THE 1s-STATE MODEL OF AXIAL ELECTRON CHANNELLING

A fast electron that enters a crystal foil parallel to a row of atoms, called a column, is attracted towards the axis of that row. The problems below derive the electron wave on one column and the depth period with which it oscillates. They then evaluate that period for the three kinds of column in SrTiO₃ viewed along [001].

Conventions. The depth z runs along the beam and is zero at the entrance face. R is the position in the transverse plane, measured from the column axis; in functions with circular symmetry it stands for the distance from the axis. The transverse Laplacian is ∇⊥². The electron rest mass is m₀, the speed of light is c₀, and h = 2πħ. A wave of momentum p travelling towards positive z is written exp(ipz/ħ). Potential energies are zero far from the column and negative near its atoms. Integrals over d²R cover the whole plane, and the norm of a function f is defined by ‖f‖² = ∫|f|² d²R.

Problem 1. An equation for the wave as a function of depth

An electron of kinetic energy T = 200 keV moves in a static potential energy V(R,z). Take the scattering to be elastic and ignore spin, so that the Klein–Gordon equation applies. Write the wave as Ψ = ψ(R,z) exp(ipz/ħ) and find an equation of first order in z for the envelope ψ.

Solution. The Lorentz factor, speed, relativistic mass and momentum are

γ = 1 + T/(m₀c₀²),   v = c₀√(1 − 1/γ²),   m = γm₀,   p = mv.   (1)

The total energy is mc₀², and the stationary Klein–Gordon equation reads

(mc₀² − V)²Ψ = (−ħ²c₀²∇² + m₀²c₀⁴)Ψ.

The first premise is |V| ≪ mc₀², under which we drop V². Since m²c₀⁴ − m₀²c₀⁴ = p²c₀², what remains is

−ħ²∇²Ψ + 2mVΨ = p²Ψ.

Insert the envelope form. The terms in p² cancel, and division by 2m gives

iħv ∂ψ/∂z = −(ħ²/2m)(∇⊥²ψ + ∂²ψ/∂z²) + Vψ.

The second premise is that the envelope varies slowly, |∂²ψ/∂z²| ≪ (p/ħ)|∂ψ/∂z|, and that no wave is reflected. We therefore drop ∂²ψ/∂z². The third premise is the projection approximation: V is replaced by its average along z, the projected potential U(R). Then

iħv ∂ψ/∂z = Hψ,   H = −(ħ²/2m)∇⊥² + U(R).   (2)

This is a two-dimensional Schrödinger equation for a particle of mass γm₀, with z/v as its time variable. A plane wave of unit amplitude incident along the column sets the starting condition ψ(R,0) = 1.

At the given energy γ = 1.391, v = 0.695 c₀ and hv = 862 eV nm.

Problem 2. The projected potential of a column

Model an atom of atomic number Z by the potential energy

V_at(r) = −[ZA/(√π w)] exp(−r²/w²),

where r is the distance from its nucleus. The strength A = 20 eV Å and the width w = 0.4 Å are assumed parameters of the model, taken to be the same for every element. A straight, isolated column repeats with period d, and the atomic numbers of the atoms in one period add up to Z_c. Find U(R).

Solution. Averaging the whole column over one period is the same as integrating the atoms of one period over all z and dividing by d. With r² = R² + z² and ∫exp(−z²/w²) dz = √π w, each atom contributes −(ZA/d) exp(−R²/w²). The sum is

U(R) = −U₀ exp(−R²/w²),   U₀ = A Z_c/d.   (3)

Composition and spacing thus enter through the single quantity Z_c/d, the sum of atomic numbers per unit length. The width of the well defines a kinetic energy scale,

K = ħ²/(2mw²),   (4)

which equals 17.1 eV for the beam of Problem 1.

Problem 3. The 1s-state wave

Split the incident wave into the lowest bound state of H and a remainder. Find ψ(R,z) on the premise that the remainder does not change with depth.

Solution. We use two standard theorems for a bounded, short-ranged attractive well such as (3). In two dimensions the well has at least one bound state, and its lowest state is nondegenerate and has no nodes. Because U has circular symmetry, so has this state. It is called the 1s state:

Hφ_1s = E_1s φ_1s,   −U₀ < E_1s < 0.

From here on φ stands for φ_1s, chosen positive and normalised to ‖φ‖ = 1. Its overlap with the incident wave is

c = ∫φ d²R,   (5)

which has the dimension of length, so that cφ is a pure number. Write the incident wave as

1 = cφ + χ,   χ = 1 − cφ.

The remainder χ is orthogonal to φ, since ∫φχ d²R = c − c = 0. It is therefore a superposition of the other states of H, bound or free.

Equation (2) is linear, and it multiplies a state of energy E by exp(−iEz/(ħv)). The first part of the wave becomes cφ exp(−iE_1s z/(ħv)). The premise of the 1s-state model is that the states making up χ have |E|z/(ħv) ≪ 1, so that their phase factors are set to 1. Adding the two parts gives

ψ_1s(R,z) = 1 + cφ_1s(R) [exp(−iE_1s z/(ħv)) − 1].   (6)

At z = 0 the bracket vanishes, and the starting condition is met.

Problem 4. The depth period and the intensity

Show that (6) is periodic in z. Find the intensity, show that the model conserves the number of electrons, and locate the intensity maxima on the column axis.

Solution. Since E_1s is negative, the exponential in (6) is exp(iθ) with θ = |E_1s|z/(ħv). The wave repeats when θ grows by 2π, that is, after the depth

D = 2πħv/|E_1s| = hv/|E_1s|.   (7)

At fixed R the value ψ_1s = (1 − cφ) + cφ exp(iθ) runs anticlockwise round a circle in the complex plane, with centre 1 − cφ and radius cφ. Its squared modulus is

|ψ_1s|² = 1 − 2cφ(1 − cos θ) + 2c²φ²(1 − cos θ).

With 1 − cos θ = 2 sin²(θ/2) and θ = 2πz/D this becomes

I(R,z) = 1 + 4cφ(cφ − 1) sin²(πz/D).   (8)

The intensity is raised where cφ > 1 and lowered where cφ < 1. Gain and loss balance at every depth, because ∫cφ(cφ − 1) d²R = c² − c² = 0.

To see which of the two happens on the axis, write the eigenvalue equation in radial form:

d/dR (R dφ/dR) = (2m/ħ²)(U − E_1s) Rφ.

U rises monotonically from −U₀ to zero, so the right side is negative at small R and positive at large R. The quantity R dφ/dR vanishes at R = 0 and at infinity. It first falls and then rises, so it is negative in between. Hence φ has its maximum on the axis, and

1 = ∫φ² d²R < φ(0) ∫φ d²R = cφ(0).

Define the axial weight W = cφ(0), which we have just shown to exceed 1. On the axis,

I(0,z) = 1 + 4W(W − 1) sin²(πz/D).   (9)

The axial intensity reaches its maximum (2W − 1)² at z = D/2, 3D/2, … and returns to 1 at z = D, 2D, … This periodic gathering of the electrons onto the column is the channelling oscillation.

Problem 5. A bound on the part left out

Let ψ be the full solution of (2) with ψ(R,0) = 1, and let ρ = ψ − ψ_1s. Find an upper bound on ‖ρ‖ and compare it with the norm of the 1s term in (6).

Solution. The Laplacian of a constant is zero, so H acting on the function 1 gives U. It follows from (6) that

Hψ_1s − iħv ∂ψ_1s/∂z = U − cE_1s φ.

Subtracting this from (2) gives an equation with a source that does not depend on z:

iħv ∂ρ/∂z = Hρ + (U − cE_1s φ),   ρ(R,0) = 0.

Its solution is

ρ = −[i/(ħv)] ∫ exp[−iH(z − z′)/(ħv)] (U − cE_1s φ) dz′,

with z′ running from 0 to z. Since H is Hermitian, the exponential operator preserves the norm. The triangle inequality then gives

‖ρ‖ ≤ [z/(ħv)] ‖U − cE_1s φ‖.

To evaluate the right side, integrate Hφ = E_1s φ over the plane. The Laplacian integrates to zero, which leaves ∫Uφ d²R = cE_1s. Therefore

‖U − cE_1s φ‖² = ‖U‖² − (cE_1s)²,   with ‖U‖² = πw²U₀²/2.

The 1s term has the norm ‖ψ_1s − 1‖ = 2c|sin(πz/D)|, whose largest value is 2c. Dividing by this value and using (7), we obtain

‖ρ‖/(2c) ≤ (2z/D) B,   B = (π/2) √[‖U‖²/(cE_1s)² − 1].   (10)

The number B thus bounds the ratio of the omitted wave to the 1s term at the first intensity maximum, z = D/2. The bound refers to the norm over the plane, and it grows in proportion to depth.

Problem 6. Heavy and densely packed columns

At fixed beam energy, A and w, show that D decreases as Z_c/d increases. Then find an estimate of D in closed form from a Gaussian trial function.

Solution. Let ⟨U⟩ and ⟨H_kin⟩ be the mean potential and transverse kinetic energies in the 1s state, so that E_1s = ⟨H_kin⟩ + ⟨U⟩. The Hellmann–Feynman theorem, applied to this nondegenerate level, gives dE_1s/dU₀ = ⟨U⟩/U₀. Hence

d ln|E_1s| / d ln U₀ = ⟨U⟩/E_1s = 1 + ⟨H_kin⟩/|E_1s| > 1.   (11)

By (3), U₀ is proportional to Z_c/d. By (7), D therefore falls faster than in inverse proportion to Z_c/d. Heavier atoms and a closer spacing along the column both shorten the period.

For the estimate take the normalised function exp(−R²/(2b²))/(√π b), and put q = b²/w². Its mean kinetic energy is ħ²/(2mb²) = K/q. Its mean potential energy is −U₀w²/(w² + b²) = −U₀/(1 + q). The trial energy is their sum,

E(q) = K/q − U₀/(1 + q).

Setting dE/dq = 0 gives (1 + q)/q = √(U₀/K). For U₀ > K the minimum lies at q = 1/(√(U₀/K) − 1), and its value is

E_G = −(√U₀ − √K)².   (12)

The variational principle states that E_1s ≤ E_G. For U₀ > K the period therefore obeys

D ≤ hv/(√U₀ − √K)².

Problem 7. The level and the weight from a matrix

Turn the eigenvalue problem into a matrix problem that yields E_1s, c and W. Use the functions

f_n = L_n(ξ) exp(−ξ/2)/(√π w),   ξ = R²/w²,   n = 0, 1, 2, …,

where L_n is the Laguerre polynomial, with L_n(0) = 1.

Solution. Since d²R = πw² dξ, the f_n are orthonormal. They are the circularly symmetric eigenfunctions of the two-dimensional harmonic oscillator and satisfy

−w²∇⊥² f_n = (4n + 2 − ξ) f_n.

The recurrence ξL_n = (2n + 1)L_n − (n + 1)L_(n+1) − nL_(n−1) turns this into

−w²∇⊥² f_n = (2n + 1) f_n + (n + 1) f_(n+1) + n f_(n−1).

Multiplication by K gives the kinetic part of H.

For the potential part use the generating function

G(t) = Σ L_n(ξ) tⁿ = exp[−ξt/(1 − t)]/(1 − t).

Integration over ξ from 0 to infinity gives ∫exp(−2ξ) G(s) G(t) dξ = 1/(2 − s − t). The coefficient of sʲtⁿ in this expression is C(j+n, n)/2^(j+n+1), where C is the binomial coefficient. With the Kronecker symbol δ, the matrix of H is

H_jn = K[(2n + 1) δ(j,n) + j δ(j,n+1) + n δ(j,n−1)] − U₀ C(j+n, n)/2^(j+n+1).   (13)

Keep the first N functions. By the Rayleigh–Ritz principle, the lowest eigenvalue of this N × N matrix approaches E_1s from above as N grows. Its normalised eigenvector, with components y_n, gives φ = Σ y_n f_n; the overall sign is chosen to make φ(0) positive.

The generating function also gives ∫exp(−ξ/2) G(t) dξ = 2/(1 + t), so that ∫f_n d²R = 2√π w (−1)ⁿ. Together with f_n(0) = 1/(√π w), this yields

c = 2√π w Σ(−1)ⁿ y_n,   φ(0) = Σ y_n/(√π w),   W = cφ(0).   (14)

Problem 8. The columns of SrTiO₃ along [001]

SrTiO₃ has the cubic perovskite structure, with lattice constant a = 3.905 Å at room temperature (compiled value, Zhang 2017). In units of a, this structure has Sr at (0, 0, 0), Ti at (1/2, 1/2, 1/2), and O at (1/2, 1/2, 0), (1/2, 0, 1/2) and (0, 1/2, 1/2). The atomic numbers are 38 for Sr, 22 for Ti and 8 for O. Use the beam of Problem 1 and the model atoms of Problem 2, and treat each column as isolated.

(a) Find the 1s level and the depth period of each kind of column.
(b) Evaluate the bound of Problem 5.
(c) Compare the axial intensities of the Sr and TiO columns at the exit faces of foils 4 nm and 8 nm thick.

Solution. (a) Projection along [001] removes the third coordinate and leaves three kinds of column, each with period d = a:

• The Sr column at (0, 0) holds one Sr atom per period.
• The TiO column at (1/2, 1/2) holds one Ti atom and one O atom per period.
• The O columns at (1/2, 0) and (0, 1/2) each hold one O atom per period.

Equation (3) gives U₀, which exceeds K for all three, so the estimate (12) applies. The level E_1s comes from (13) with N = 60; it differs from the result for N = 40 by less than one part in 10⁴. The period follows from (7) and the weight from (14).

Column | Z_c | U₀ (eV) | −E_G (eV) | −E_1s (eV) | D (nm) | W
Sr | 38 | 195 | 96.3 | 97.0 | 8.89 | 2.26
TiO | 30 | 154 | 68.2 | 68.9 | 12.5 | 2.32
O | 8 | 41.0 | 5.13 | 6.17 | 140 | 3.11

In each row E_1s lies below E_G, as the variational principle requires. The Sr column has the shortest period and the O column the longest. The period of the TiO column is 1.41 times that of the Sr column, whereas Z_c/d is smaller by a factor of 1.27. The first factor exceeds the second, in agreement with (11).

(b) Equation (14) gives c = 1.00 Å for Sr, 1.11 Å for TiO and 2.71 Å for O. Equation (10) then gives

B = 0.13 (Sr),   B = 0.11 (TiO),   B = 1.1 (O).

For the Sr and TiO columns, the omitted wave at z = D/2 has less than one fifth of the norm of the 1s term. For the O column B exceeds 1, so the bound does not establish that the 1s term dominates at that depth. The D listed for O is the period of the bound 1s component of its wave.

(c) By (9), the axial intensity of the Sr column first peaks at a depth of 4.45 nm, where it is 12.4 times the incident intensity. That of the TiO column first peaks at 6.25 nm, with 13.2 times the incident intensity. Setting z equal to the foil thickness in (9) gives the exit values:

Thickness (nm) | I on Sr axis | I on TiO axis
4 | 12.1 | 9.71
8 | 2.10 | 11.0

At the larger thickness, (10) limits ‖ρ‖/(2c) to 0.24 for Sr and 0.14 for TiO.

In the thinner foil the Sr axis carries the higher intensity. In the thicker foil the order is reversed, because the Sr column, with its shorter period, has moved further past its maximum. The axial exit intensity of the model therefore does not rank the columns by Z_c unless the thickness is taken into account.

At which thicknesses does the Sr axis carry more intensity than the TiO axis? The plot shows the axial intensity (9) of both columns against depth for T = 200 keV, A = 20 eV Å and w = 0.4 Å, with the foil thicknesses of 4 nm and 8 nm marked. The Sr curve rises first, falls below the TiO curve shortly after its peak at 4.45 nm, and regains the lead between the end of its own period at 8.89 nm and the end of the TiO period at 12.5 nm.

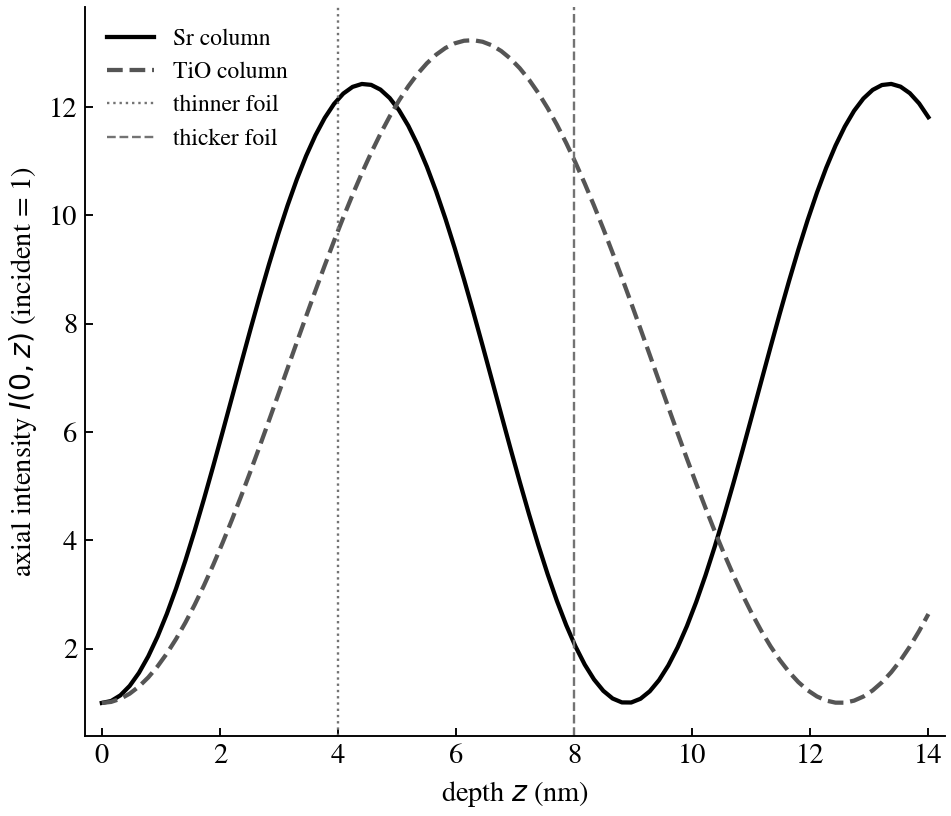

These numbers belong to the model with the assumed A and w. They rest on elastic scattering of a plane wave incident along the axis, a slowly varying envelope, the projected potential of an isolated column, and a remainder χ that does not change with depth. Under these premises the 1s waves on the Sr, TiO and O columns repeat after 8.89 nm, 12.5 nm and 140 nm respectively.